\section*{Floating dummy fill between two wires: the coupling penalty}

I want the factor by which floating metal fill raises the coupling capacitance of two parallel wires. The fill has width $w$ across a gap $d$ and covers a fraction $f$ of the facing length. The result I derive is
\begin{equation}
\frac{C}{C_0}=1+\frac{f\,w}{d-w},
\label{eq:claim}
\end{equation}
where $C_0$ is the coupling capacitance without fill. The distance of the fill from either wire drops out.

\subsection*{Premises and conventions}

Let $x$ run across the gap from wire 1 at $x=0$ to wire 2 at $x=d$, and let $y$ run along the wires from $0$ to $L$. The facing walls are flat and have height $H$. Wire 1 is at electrostatic potential $V$, wire 2 at zero. I define the coupling capacitance as $C=\partial Q_1/\partial V$, with $Q_1$ the charge on the facing wall of wire 1. I assume the following.

\begin{enumerate}
\item Each piece of metal is an equipotential. The oxide is linear and uniform, with permittivity $\varepsilon$, and holds no free charge.
\item The fill pieces are rectangular blocks of the full height $H$ and width $w$, with $0<w<d$. They touch neither wire, and no two of them overlap in $y$. Their lengths $\ell_j$ add up to $fL$, with $0\le f\le 1$.
\item Each piece floats by itself: it is connected to no other conductor, and its net charge $q_j$ is fixed.
\item Parallel field: in the oxide between the facing walls the field points along $x$. No flux crosses the top, the bottom or the ends of this region, which I call the cell.
\end{enumerate}

By premise 4 the cell splits into columns along $x$ that exchange no flux. Their charges on wire 1 therefore add, and I can treat each column separately.

\subsection*{A column without fill}

Take a column of length $\ell$. Gauss's law without free charge gives $dE_x/dx=0$, so $E_x$ is constant across the gap. Its integral from $0$ to $d$ must equal $V$, hence $E_x=V/d$. The charge on wire 1 is $\varepsilon E_x$ times the wall area, so
\begin{equation}
Q=\frac{\varepsilon H\ell}{d}\,V .
\label{eq:bare}
\end{equation}
With $\ell=L$ this gives the reference value $C_0=\varepsilon HL/d$.

\subsection*{A column with fill}

Let piece $j$ occupy $s<x<s+w$. The oxide on its two sides has thicknesses $s$ and
\begin{equation}
t=d-w-s,\qquad\text{so that}\qquad s+t=d-w .
\label{eq:st}
\end{equation}
Write $A=H\ell_j$ for its face area, $q$ for its net charge and $\phi$ for its unknown potential. The field is constant in each oxide layer, by the same argument as before: $(V-\phi)/s$ on the left and $\phi/t$ on the right. The side faces of the piece carry no charge, because the field has no component normal to them. Its two faces towards the wires must then hold all of $q$:
\begin{equation}
\varepsilon A\left(\frac{\phi-V}{s}+\frac{\phi}{t}\right)=q .
\label{eq:neutral}
\end{equation}
I multiply by $st/(\varepsilon A)$, collect $\phi(s+t)=Vt+q\,st/(\varepsilon A)$, and divide by $s+t$:
\begin{equation}
\phi=\frac{t}{s+t}\,V+\frac{st}{s+t}\,\frac{q}{\varepsilon A}.
\label{eq:phi}
\end{equation}
The charge on wire 1 in this column is $\varepsilon A(V-\phi)/s$. Since $V-Vt/(s+t)=Vs/(s+t)$, it becomes
\begin{equation}
Q=\frac{\varepsilon A}{s+t}\,V-\frac{t}{s+t}\,q .
\label{eq:q1}
\end{equation}
The second term does not depend on $V$. Differentiating at fixed $q$ and using \eqref{eq:st}, I get
\begin{equation}
\frac{\partial Q}{\partial V}=\frac{\varepsilon H\ell_j}{d-w}.
\label{eq:col}
\end{equation}

The offset $s$ has cancelled. Moving the piece towards wire 1 thins one oxide layer and thickens the other by the same amount, and the two layers act in series. The offset does remain in the potential \eqref{eq:phi}: a neutral piece sits at $Vt/(d-w)$. A fixed charge $q$ shifts $Q$ but leaves the capacitance unchanged. Because \eqref{eq:col} holds for each piece separately, different pieces may have different offsets.

\subsection*{Adding the columns}

The filled columns have total length $fL$ and the bare ones $(1-f)L$. Summing \eqref{eq:col} and the derivative of \eqref{eq:bare} gives
\begin{equation}
C=\varepsilon HL\left(\frac{f}{d-w}+\frac{1-f}{d}\right).
\label{eq:sum}
\end{equation}
I divide by $C_0=\varepsilon HL/d$:
\begin{equation}
\frac{C}{C_0}=1-f+\frac{f\,d}{d-w}
=1+f\,\frac{d-(d-w)}{d-w}
=1+\frac{f\,w}{d-w},
\end{equation}
which is \eqref{eq:claim}.

\subsection*{Which way the parallel field errs}

For $0<f<1$ the field $E_x$ jumps from $V/(d-w)$ to $V/d$ between neighbouring columns, which a curl-free field cannot do. I now let the field bend inside the cell, but still allow no flux through the top, bottom and ends. Call the resulting capacitance $C^*$. By linearity I may take all pieces neutral.

Let $\mathbf D=\varepsilon\mathbf E$ be the true field in this closed cell, with potential $\varphi$, and let $\mathbf D_p$ be the parallel field at the same $V$. Then
\begin{equation}
0\le\int\frac{|\mathbf D_p-\mathbf D|^2}{\varepsilon}\,d\tau
=\int\frac{|\mathbf D_p|^2}{\varepsilon}\,d\tau-2\int\mathbf D_p\cdot\mathbf E\,d\tau+\int\mathbf D\cdot\mathbf E\,d\tau ,
\label{eq:square}
\end{equation}
with the integrals taken over the oxide. I evaluate the three terms in turn.

\begin{itemize}
\item In a filled column the first integrand is $\varepsilon V^2/(d-w)^2$ over an oxide thickness $d-w$. In a bare one it is $\varepsilon V^2/d^2$ over a thickness $d$. By \eqref{eq:sum} the first term is $CV^2$.
\item In the second term I put $\mathbf E=-\nabla\varphi$ and apply the divergence theorem column by column. $\mathbf D_p$ is free of divergence and has no normal component on column boundaries or cell walls. What remains is the sum over conductors of potential times outgoing flux of $\mathbf D_p$. Wire 1 gives $V\cdot CV$, wire 2 gives zero because its potential is zero, and each neutral piece gives zero because its net flux vanishes. The integral is $CV^2$.
\item The same argument for $\mathbf D$ gives $C^*V^2$ for the third term.
\end{itemize}

So \eqref{eq:square} reads $0\le CV^2-2CV^2+C^*V^2$, that is,
\begin{equation}
C^*\ge C .
\label{eq:bound}
\end{equation}
For $f=0$, and for $f=1$ with a single full-length strip, there is no jump between columns. The parallel field then solves the closed-cell problem, and $C^*=C$. In particular $C_0$ is the same in both descriptions, so \eqref{eq:claim} is a lower bound on the closed-cell penalty factor.

\subsection*{Consequence for layout at fixed density}

Suppose the polishing plan fixes the fill density of the gap in plan view, $\rho=fw/d$, with $0<\rho<1$. Substituting $f=\rho d/w$ in \eqref{eq:claim} gives
\begin{equation}
\frac{C}{C_0}-1=\frac{\rho}{1-w/d}.
\label{eq:density}
\end{equation}
This grows with $w$. The condition $f\le1$ requires $w\ge\rho d$, so the minimum lies at $w=\rho d$, $f=1$, with penalty $\rho/(1-\rho)$. A single strip along the full length attains it. For this strip $C^*=C$, while for shorter, wider blocks $C^*\ge C$. The strip therefore keeps its advantage when the field may bend inside the closed cell.

\subsection*{Illustration: tungsten local interconnect in oxide}

I take a model pair of tungsten wires with tungsten fill in oxide. Tungsten enters as an equipotential, and the oxide has an assumed relative permittivity of 3.9. The geometry is $d=300$ nm, $H=250$ nm and $L=100$ $\mu$m. The fill blocks have $w=120$ nm and cover $f=0.5$ of the length.

Without fill, $C_0=\varepsilon HL/d=2.88$ fF. With fill,
\begin{equation}
\frac{C}{C_0}=1+\frac{0.5\times 120}{300-120}=1.33,
\end{equation}
so $C=3.84$ fF, a penalty of 33.3 percent. If every block sits $s=30$ nm from wire 1, a neutral block floats at $0.833\,V$; if centred, at $V/2$. The capacitance is the same in both cases.

The fill density here is $\rho=0.200$. A full-length strip of the same density has width 60 nm and gives $C/C_0=1.25$, a penalty of 25 percent. For this model pair, reshaping the same fill area from blocks into a strip lowers the coupling by 0.240 fF.

At fixed density the coupling rises as the fill gets wider: the curve for $\rho=0.200$ starts at the full-length strip, on the curve for $f=1$, and crosses the curve for $f=0.5$ at the blocks of the example, $w=120$ nm. Plotted is $C/C_0$ from \eqref{eq:claim} against the fill width $w$, with the gap held at $d=300$ nm.

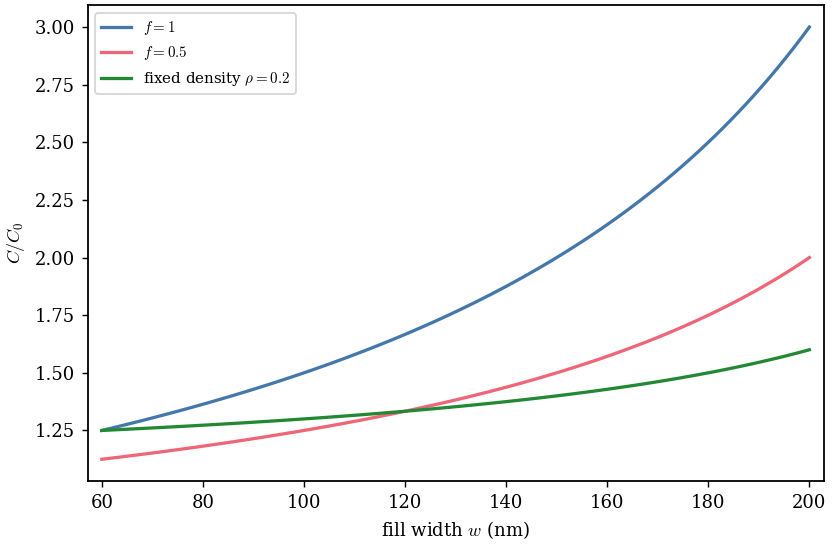

